# Surface field of a metal–semiconductor junction with the free-carrier tail

I derive the electric field at the surface of an n-type semiconductor under a metal contact as a function of the band bending. I keep the conduction electrons that reach from the neutral bulk into the space-charge layer, so that the layer ends in a continuous tail. From the result I obtain the depletion formula with its band bending reduced by $kT/q$, a bound on what that formula leaves out, and the width of the tail.

## Premises and conventions

The metal fills $x<0$ and the semiconductor fills $x>0$. I use SI units, with $q>0$ the elementary charge, $k$ the Boltzmann constant, $T$ the temperature and $V_T=kT/q$ the thermal voltage. Electron energies carry a script $\mathcal E$, and electric fields a plain $E$. My premises are these.

1. **Geometry.** The interface is planar, the semiconductor is semi-infinite, and all quantities depend on the single coordinate $x$. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is a constant.
2. **Donors.** The donors form a uniform, immobile, continuous density $N_D$, and each carries the charge $+q$ at every depth. There are no acceptors and no other fixed charges in the volume.
3. **Electrons.** The conduction electrons obey Boltzmann statistics with a constant effective density of states $N_c$. The band edge follows the local mean electrostatic potential, with no image-force or confinement term.
4. **Holes.** The charge density contains no hole term.
5. **Equilibrium.** The temperature and the Fermi level $\mathcal E_F$ are uniform.
6. **Boundaries.** Far from the contact the semiconductor is neutral and the field vanishes. At the interface the conduction-band edge lies a prescribed energy $q\phi_B$ above the Fermi level, where $\phi_B$ is the barrier height.

Let $\varphi(x)$ be the electrostatic potential, with its zero in the bulk. I define the band bending as $\psi=-\varphi$. An electron has the potential energy $-q\varphi$, so the conduction-band edge is

$$\mathcal E_c(x)=\mathcal E_c(\infty)+q\psi(x). \tag{1}$$

A positive surface value $\psi_s=\psi(0)$ therefore means that the bands bend upward toward the metal and that the surface is depleted of electrons.

The field component along $+x$ is $-d\varphi/dx=d\psi/dx$. I work with the component directed toward the metal,

$$E(x)=-\frac{d\psi}{dx},\qquad E_s=E(0^+). \tag{2}$$

## The Poisson–Boltzmann equation

By premise 3 the electron density is $n=N_c\exp[-(\mathcal E_c-\mathcal E_F)/kT]$. Neutrality of the bulk, with premises 2 and 4, requires $n(\infty)=N_D$. This fixes the bulk band edge at $\mathcal E_c(\infty)-\mathcal E_F=kT\ln(N_c/N_D)$. Evaluating (1) at $x=0$ and using premise 6, I find the surface band bending

$$\psi_s=\phi_B-V_T\ln\frac{N_c}{N_D}. \tag{3}$$

Because the Fermi level is uniform, inserting (1) into the Boltzmann density gives the electron density and the charge density at any depth:

$$n=N_D\,e^{-\psi/V_T},\qquad \rho=q(N_D-n)=qN_D\left(1-e^{-\psi/V_T}\right). \tag{4}$$

Poisson's equation reads $d^2\varphi/dx^2=-\rho/\varepsilon$. Replacing $\varphi$ by $-\psi$ removes the minus sign:

$$\frac{d^2\psi}{dx^2}=\frac{\rho}{\varepsilon}=\frac{qN_D}{\varepsilon}\left(1-e^{-\psi/V_T}\right). \tag{5}$$

I measure the band bending in thermal voltages and the depth in Debye lengths,

$$u=\frac{\psi}{V_T},\qquad \xi=\frac{x}{L_D},\qquad L_D=\sqrt{\frac{\varepsilon kT}{q^2N_D}}.$$

The left side of (5) becomes $(V_T/L_D^2)\,u''$, where a prime denotes $d/d\xi$. The definition of $L_D$ gives $V_T/L_D^2=qN_D/\varepsilon$, so the prefactors cancel and

$$u''=1-e^{-u}. \tag{6}$$

The boundary conditions are $u(0)=u_s=\psi_s/V_T$, together with $u\to0$ and $u'\to0$ as $\xi\to\infty$.

## The first integral

Equation (6) does not contain $\xi$ explicitly. I multiply it by $u'$, which turns each side into a total derivative:

$$u'u''=\frac{d}{d\xi}\left(\frac{u'^2}{2}\right),\qquad \left(1-e^{-u}\right)u'=\frac{d}{d\xi}\left(u+e^{-u}\right).$$

The difference $u'^2/2-u-e^{-u}$ is thus independent of depth. In the bulk, where $u$ and $u'$ vanish, it equals $-1$. Hence

$$\frac{u'^2}{2}=G(u),\qquad G(u)=u-1+e^{-u}. \tag{7}$$

Before taking the square root I need the sign of $G$. Since $G(0)=0$, $dG/du=0$ at $u=0$, and $d^2G/du^2=e^{-u}$, Taylor's theorem with the integral remainder gives

$$G(u)=u^2\int_0^1(1-t)\,e^{-ut}\,dt. \tag{8}$$

I read three properties from (8). The integrand is positive, so $G>0$ for every $u\neq0$ of either sign. The integrand decreases with increasing $u$, so $G/u^2$ is a decreasing function. Finally, $G/u^2\to1/2$ as $u\to0$.

Next I choose the sign of the root. Suppose $u_s\neq0$. If $u$ vanished at some finite depth, (7) would make $u'$ vanish there too. The right side of (6) is smooth, so the uniqueness theorem for ordinary differential equations would then force $u=0$ at all depths, in contradiction with $u(0)=u_s$. Therefore $u$ keeps the sign of $u_s$.

It follows that $G(u)$ stays positive, that $u'$ has no zero, and that $u$ is monotonic. A monotonic function that tends to zero has a slope opposite in sign to its value, so

$$u'=-\operatorname{sgn}(u_s)\sqrt{2G(u)}. \tag{9}$$

For $u_s=0$ the same uniqueness theorem gives flat bands, $u=0$ throughout.

## The surface field

Definition (2) in scaled variables is $E=-(V_T/L_D)\,u'$. With (9), the field at any depth follows from the local band bending:

$$E=\operatorname{sgn}(u_s)\,\frac{V_T}{L_D}\sqrt{2G(u)}. \tag{10}$$

I set $u=u_s$ and square. The prefactor is $V_T^2/L_D^2=qN_DV_T/\varepsilon$, and $V_TG(u_s)=\psi_s-V_T(1-e^{-u_s})$. The result is

$$\boxed{\,E_s^2=\frac{2qN_D}{\varepsilon}\left[\psi_s-\frac{kT}{q}\left(1-e^{-q\psi_s/kT}\right)\right]\,} \tag{11}$$

with $E_s$ of the same sign as $\psi_s$. I made no expansion in $\psi_s$, so (11) holds for every band bending at which premises 1 to 6 hold.

Integrating (5) over the semiconductor gives its charge per unit area,

$$Q=\int_0^\infty\rho\,dx=\varepsilon\left[\frac{d\psi}{dx}\right]_0^\infty=\varepsilon E_s. \tag{12}$$

For $\psi_s>0$ the semiconductor is positively charged and the field points toward the metal.

The two terms of (11) can be identified as forces. Equations (2) and (5) give $\rho=-\varepsilon\,dE/dx$, so the net electric force per unit area on the space charge, counted toward the metal, is

$$\int_0^\infty\rho E\,dx=\frac{\varepsilon E_s^2}{2}.$$

I split $\rho$ into its donor and electron parts and use $E\,dx=-d\psi$. The donors contribute $qN_D\psi_s$. The electrons are pulled the other way, with a force per unit area

$$\int_0^{\psi_s}qN_D\,e^{-\psi/V_T}\,d\psi=kT\,(N_D-n_s),$$

where $n_s=N_De^{-u_s}$ is the electron density at the surface. Together these give

$$\frac{\varepsilon E_s^2}{2}=qN_D\psi_s-kT\,(N_D-n_s), \tag{13}$$

which is (11) multiplied by $\varepsilon/2$. The thermal term is the difference in the ideal-gas pressure $nkT$ of the electrons between bulk and surface.

## The depletion limit and its remainder

For $\psi_s>0$, the abrupt depletion model replaces (4) by $n=0$ up to a depth $W_0$ and $n=N_D$ beyond it. Integrating $d^2\psi/dx^2=qN_D/\varepsilon$ twice, with $\psi$ and its slope zero at $W_0$, gives $\psi=qN_D(W_0-x)^2/2\varepsilon$. The width and the surface field $E_0$ of that model obey

$$W_0^2=\frac{2\varepsilon\psi_s}{qN_D},\qquad E_0^2=\frac{2qN_D}{\varepsilon}\,\psi_s. \tag{14}$$

Dividing (11) by the second of these, I obtain

$$\frac{E_s}{E_0}=\sqrt{1-\frac{1-e^{-u_s}}{u_s}}. \tag{15}$$

The ratio is below 1 for every $u_s>0$, so the abrupt model overestimates the field. For large $u_s$, expanding the root gives a relative difference of $1/(2u_s)$ to leading order.

For $u_s>1$ I now define a shifted depletion field $E_1$ by putting $\psi_s-kT/q$ in place of $\psi_s$ in (14):

$$E_1^2=\frac{2qN_D}{\varepsilon}\left(\psi_s-\frac{kT}{q}\right). \tag{16}$$

Subtracting (16) from (11) leaves a single term, $E_s^2-E_1^2=2kTn_s/\varepsilon$. Division by $E_1^2$ gives

$$\frac{E_s}{E_1}=\sqrt{1+\frac{e^{-u_s}}{u_s-1}}.$$

For $y>0$ the inequality $1<\sqrt{1+y}<1+y/2$ holds, as squaring shows. Therefore

$$0<\frac{E_s}{E_1}-1<\frac{e^{-u_s}}{2(u_s-1)}\qquad(u_s>1). \tag{17}$$

This is the sense in which the depletion result is recovered with $\psi_s$ replaced by $\psi_s-kT/q$. The three fields are ordered as $E_1<E_s<E_0$. The relative error of $E_0$ falls as $1/u_s$, and that of $E_1$ falls exponentially.

Near flat bands I expand (7) as $2G=u^2-u^3/3+O(u^4)$. Taking the root in (10) gives

$$E_s=\frac{\psi_s}{L_D}\left[1-\frac{u_s}{6}+O(u_s^2)\right]. \tag{18}$$

Equation (11) thus joins linear screening over one Debye length, for $|u_s|\ll1$, to the square-root law (16), for $u_s\gg1$.

To show how (11) passes between these two limits, I plot $E_s$ and its approximations against $u_s$ in units of $V_T/L_D$, in which the curves are independent of doping and temperature. The full result leaves flat bands along the line $\psi_s/L_D$ and then merges with the shifted field $E_1$, which is drawn as zero below $u_s=1$. At $u_s=3$ it exceeds $E_1$ by only 1.2 %, whereas the abrupt field $E_0$ still lies 21 % above $E_s$.

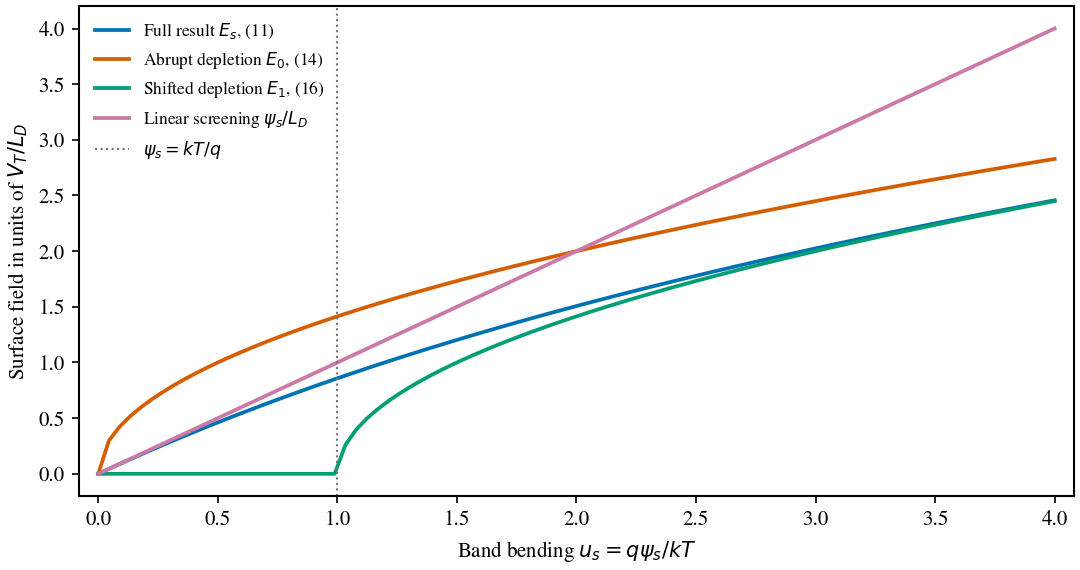

## The shape and width of the tail

In this section I take $u_s>0$. Separating the variables in (9) gives the depth at which the band bending has fallen to a value $u$:

$$x(u)=L_D\int_u^{u_s}\frac{dv}{\sqrt{2G(v)}}. \tag{19}$$

Since $G/u^2$ decreases from its limit $1/2$, I have $\kappa u\le\sqrt{2G(u)}\le u$ for $0<u\le u_s$, where $\kappa=\sqrt{2G(u_s)}/u_s$. Inserting these bounds in (19) and solving for $u$ gives

$$u_s\,e^{-\xi}\le u(\xi)\le u_s\,e^{-\kappa\xi}. \tag{20}$$

The lower bound shows that the band bending remains positive at every finite depth, so (19) covers the whole half-line. The upper bound shows that $\psi$ decays at least exponentially. So do $E$ and $\rho$, because $\sqrt{2G}\le u$ and $1-e^{-u}\le u$. The boundary terms at infinity in the integrations by parts below therefore vanish.

The ratio $P(x)=n(x)/N_D$ rises monotonically from $e^{-u_s}$ at the surface to 1 in the bulk. I can treat it as the cumulative distribution of a length $X\ge0$, with the weight $e^{-u_s}$ at $X=0$ and the density $dP/dx$ for $x>0$. An abrupt depletion layer of width $X$ carries charge at the depth $x$ when $X>x$, and this has the probability $1-P(x)$. The charge density $\rho=qN_D(1-P)$ is therefore an average over abrupt layers whose edges are distributed according to $P$.

An integration by parts, followed by (12), gives the mean position of the edge:

$$W\equiv\langle X\rangle=\int_0^\infty(1-P)\,dx=\frac{\varepsilon E_s}{qN_D}=L_D\sqrt{2G(u_s)}. \tag{21}$$

For the second moment I integrate by parts, replace $1-P$ by means of (5), and integrate once more:

$$\langle X^2\rangle=2\int_0^\infty x\,(1-P)\,dx=\frac{2\varepsilon}{qN_D}\left[x\frac{d\psi}{dx}-\psi\right]_0^\infty=\frac{2\varepsilon\psi_s}{qN_D}.$$

This equals $W_0^2=2L_D^2u_s$. The variance of the edge position is then

$$\sigma^2=W_0^2-W^2=2L_D^2\left[u_s-G(u_s)\right]=2L_D^2\left(1-e^{-u_s}\right). \tag{22}$$

For large band bending the width $\sigma$ of the tail tends to $\sqrt2\,L_D$, whatever the barrier height. Solving the second moment for the band bending gives

$$\psi_s=\frac{qN_D}{2\varepsilon}\left(W^2+\sigma^2\right). \tag{23}$$

By (21) the mean edge position fixes the surface field. By (23) the spread of the edge adds a potential drop $qN_D\sigma^2/2\varepsilon=V_T(1-e^{-u_s})$ at the same total charge. This drop is the amount subtracted from $\psi_s$ in (11).

## The differential capacitance

I define $C=dQ/d\psi_s$ along the family of equilibrium solutions. Differentiating (11) gives $E_s\,dE_s/d\psi_s=(qN_D/\varepsilon)(1-e^{-u_s})$. With (12) this yields

$$C=\frac{qN_D\left(1-e^{-u_s}\right)}{E_s},\qquad \frac{1}{C^2}=\frac{2}{q\varepsilon N_D}\,\frac{\psi_s-V_T\left(1-e^{-u_s}\right)}{\left(1-e^{-u_s}\right)^2}. \tag{24}$$

At flat bands, (18) gives the finite limit $C=\varepsilon/L_D$. For large $u_s$, $1/C^2$ approaches the straight line $2(\psi_s-V_T)/(q\varepsilon N_D)$, which crosses zero at $\psi_s=kT/q$.

## Illustration: a model of PtSi on n-Si at 77 K

For silicon I take two compiled values, both listed at 300 K: the static dielectric constant 11.7 (Ioffe Institute) and the band gap $\mathcal E_g$ of 1.12 eV (Wing 2021). I assume that both carry over unchanged to 77 K. The remaining parameters are assumed, so the results belong to this model contact:

- The PtSi layer is represented by an assumed barrier height of 0.85 V.
- The assumed donor density is 10¹⁴ cm⁻³.
- The donors have an assumed binding energy $\mathcal E_d$ of 45 meV and an assumed degeneracy factor of 2.
- The bands are parabolic, with assumed density-of-states masses $m_c$ and $m_v$ of 1.1 and 0.6 free-electron masses, band multiplicities included.

**Scales.** The thermal voltage is 6.64 mV and the Debye length is 207 nm. The effective densities of states, $N_{c,v}=2(m_{c,v}kT/2\pi\hbar^2)^{3/2}$, are 3.76 × 10¹⁸ cm⁻³ for the conduction band and 1.52 × 10¹⁸ cm⁻³ for the valence band. The bulk Fermi level lies 69.9 meV below the conduction-band edge. Equation (3) then gives a band bending of 0.780 V, so that $u_s$ is 117.6.

**Premises 2 to 4 on this solution.** The Boltzmann occupation of a state of energy $\mathcal E$ exceeds the Fermi–Dirac occupation by the factor $1+e^{-(\mathcal E-\mathcal E_F)/kT}$. In the conduction band the second term is at most $N_D/N_c$, which is 2.7 × 10⁻⁵.

A donor level at $\mathcal E_c-\mathcal E_d$ is occupied, and hence neutral, with the probability

$$f_0(u)=\frac{a}{a+e^{u}},\qquad a=\frac{2N_D}{N_c}\,e^{\mathcal E_d/kT}.$$

This is largest in the bulk, where it is 4.5 %, and it falls as the bands bend upward. Evaluated on the present solution, the neutral donors would subtract $V_T\int_0^{u_s}f_0\,du<V_T\ln(1+a)$ from the bracket in (11). This bound is 0.30 mV, less than a twentieth of the thermal term.

The hole density is largest at the surface, where it is $p_s=N_v\exp[-(\mathcal E_g-q\phi_B)/kT]$. It varies as $p=p_se^{u-u_s}$, so the holes would add less than $V_Tp_s/N_D$ to the same bracket. The ratio $p_s/N_D$ is 3.2 × 10⁻¹⁴.

**Profile.** Equations (4), (10) and (19) give the following values.

| $u$ | Depth $x$ (nm) | $n/N_D$ | Field $E$ (V/cm) |
|---|---|---|---|
| $u_s$ | 0 | 8.7 × 10⁻⁵² | 4891 |
| 10 | 2284 | 4.54 × 10⁻⁵ | 1359 |
| 3 | 2748 | 0.0498 | 649 |
| 1 | 3043 | 0.368 | 275 |
| 1/3 | 3293 | 0.717 | 101 |
| 1/10 | 3551 | 0.905 | 31.5 |

The mean edge position (21) is 3163 nm, between the depths at which $u=1$ and $u=1/3$. The abrupt model (14) places the edge at 3176 nm. The width $\sigma$ of the tail, from (22), is 293 nm.

**Surface field.** Equation (11) gives a field of 4891 V/cm, directed toward the PtSi. The corresponding space charge (12) is 3.16 × 10¹⁰ elementary charges per cm², and the capacitance (24) is 3.28 nF/cm². The abrupt depletion formula (14) gives 4912 V/cm, which is higher by 0.43 %. Lowering the band bending by $kT/q$, from 780.1 mV to 773.5 mV, gives the shifted field (16) of 4891 V/cm. By (17), its relative difference from the field (11) is less than 3.8 × 10⁻⁵⁴.